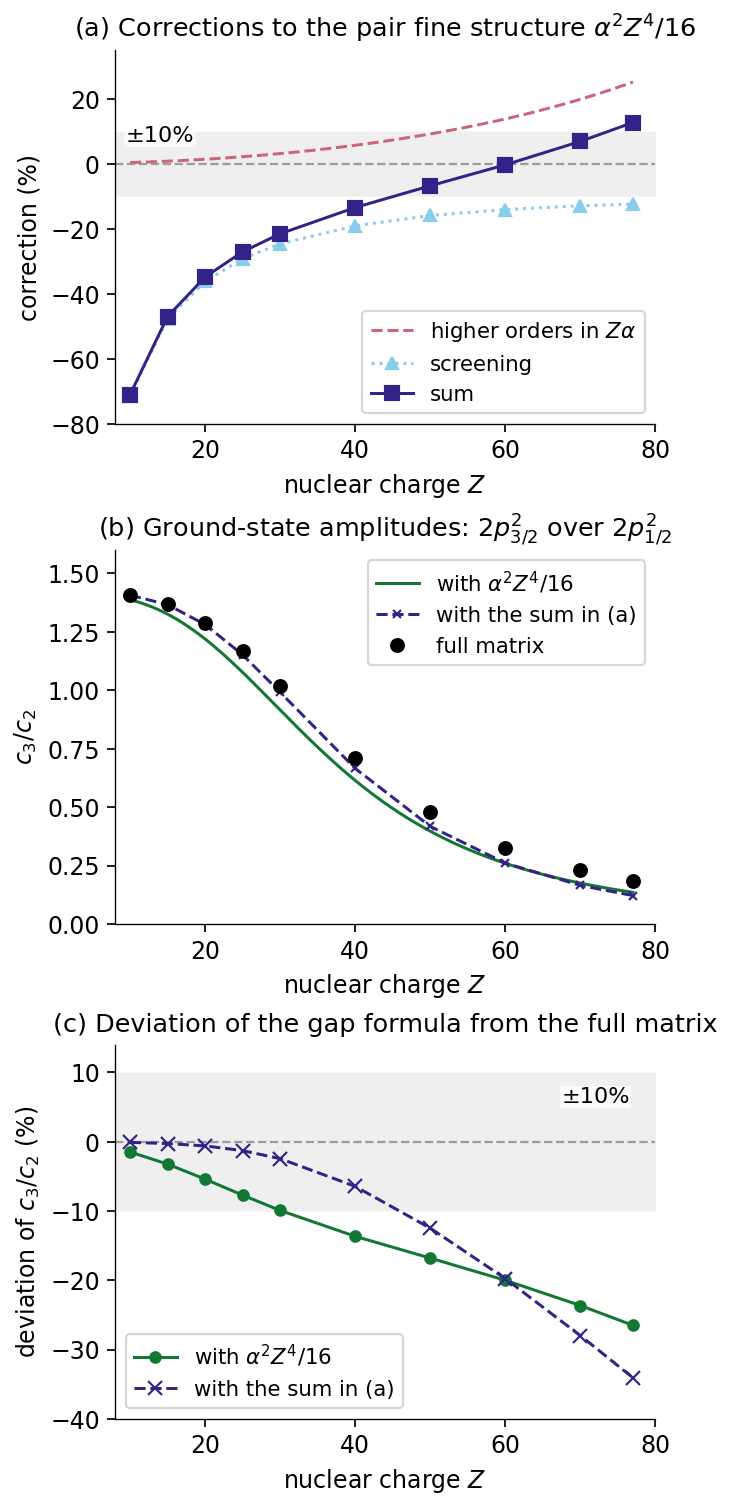

# How far can a nonrelativistic gap be trusted?

In a beryllium-like ion, the $J=0$ ground state is mostly $2s^2$, with small amplitudes $c_2$ of $2p_{1/2}^2$ and $c_3$ of $2p_{3/2}^2$. A short formula gives their ratio:

$$\frac{c_3}{c_2}=\frac{\sqrt2}{1+\Delta/G}.$$

Here $\Delta$ is the fine-structure splitting of the two $2p^2$ pairs. $G$ is the gap from the ground state to the $2p^2\,{}^3P_0$ energy before fine structure is added. The formula takes $G$ from a nonrelativistic calculation, in which it grows almost in proportion to the nuclear charge $Z$. The black dots come from diagonalizing the full three-state matrix with Dirac orbitals.

The figure shows $\Delta$ and the ratio, but not the gap. Two readings at $Z=60$ supply it.

## The gap at $Z=60$

Start with the dark-blue square at $Z=60$ in panel (a). Its height shows that the leading expression for $\Delta$ can be used as it stands, with a reading uncertainty of about 1%. In hartree,

$$\Delta=\frac{\alpha^2Z^4}{16}
=\frac{(5.325\times10^{-5})(1.296\times10^7)}{16}
\approx43.1 .$$

This accuracy comes from a cancellation: screening reduces the splitting by about as much as the higher orders in $Z\alpha$ increase it.

Now take the black dot at the same charge in panel (b): $c_3/c_2=0.32\pm0.01$. Solving the formula for the gap gives

$$G=\Delta\,\frac{c_3/c_2}{\sqrt2-c_3/c_2}
=43.1\times\frac{0.32}{1.414-0.32}
\approx12.6\ \text{hartree}.$$

The 0.01 uncertainty in the ratio moves $G$ by about 0.5 hartree, and the 1% in $\Delta$ adds only about 0.1. The result is therefore $G=12.6\pm0.5$ hartree, or $(0.210\pm0.009)Z$.

The formula's own gap at this charge is $0.161Z$, or 9.7 hartree. The full matrix thus calls for a gap about 30% larger, well outside the reading error. Putting 9.7 hartree back into the formula lowers the ratio from 0.32 to 0.26. Compare that fractional drop with the place where the two curves meet in panel (c).

The value of 12.6 hartree is an effective gap: it also absorbs relativistic changes in the couplings between the states, which these two readings cannot separate. The matrix elements do show which change is larger. Between $Z=25$ and $Z=77$, the diagonal spacing between $2s^2$ and $2p_{1/2}^2$, divided by $Z$, rises from 0.179 to 0.255 hartree. Their coupling, divided by $Z$ in the same way, changes in magnitude only from 0.029 to 0.031 hartree. The growing spacing is what a gap proportional to $Z$ misses.

## The useful range

At the other end of the axis, the situation is reversed. For $Z=10$, the leading fine structure is 0.033 hartree and the gap is 1.67 hartree. For a fixed gap, a small fractional change in $\Delta$ changes the ratio by the fraction

$$-\frac{\Delta}{G+\Delta}\approx-0.02$$

of that change. Multiply 0.02 by the size of the correction at the leftmost square in panel (a). The product is close to the depth of the first green dot in panel (c). The splitting itself is badly wrong there, but it is too small beside the gap to matter much.

With increasing $Z$, this protection fades. At $Z=30$ in panel (c), the vertical distance between the two curves is the part of the error that correcting $\Delta$ removes. The remaining depth of the dashed curve is much smaller. By $Z=60$ the distance has closed, and correcting $\Delta$ gains nothing. Beyond that charge, the leading expression for $\Delta$ is too small, which raises the ratio and partly offsets the drop caused by too small a $G$. Correcting $\Delta$ removes this compensation, so the answer gets worse even though the splitting is better.

For a 10% tolerance, panel (c) gives these ranges, with upper ends read to about one unit of $Z$:

| Fine structure used | Amplitude ratio $c_3/c_2$ | Weight ratio $(c_3/c_2)^2$ |
|---|---:|---:|
| $\alpha^2Z^4/16$ | $Z=10$ to 30 | $Z=10$ to 19 |
| Corrected sum | $Z=10$ to 46 | $Z=10$ to 37 |

The last column is shorter because squaring roughly doubles a small fractional error. A weight ratio that is 10% too low corresponds to an amplitude ratio only 5% too low, so the limit is read halfway down the lower part of the grey band.

These ranges measure agreement with the full matrix, which treats electron repulsion to first order and omits the Breit interaction and QED. They are not error bars for real ions. Within this model, the uncorrected formula serves for amplitudes up to about $Z=30$. Correcting the fine structure extends it to the mid-forties; going further requires a relativistic gap and couplings.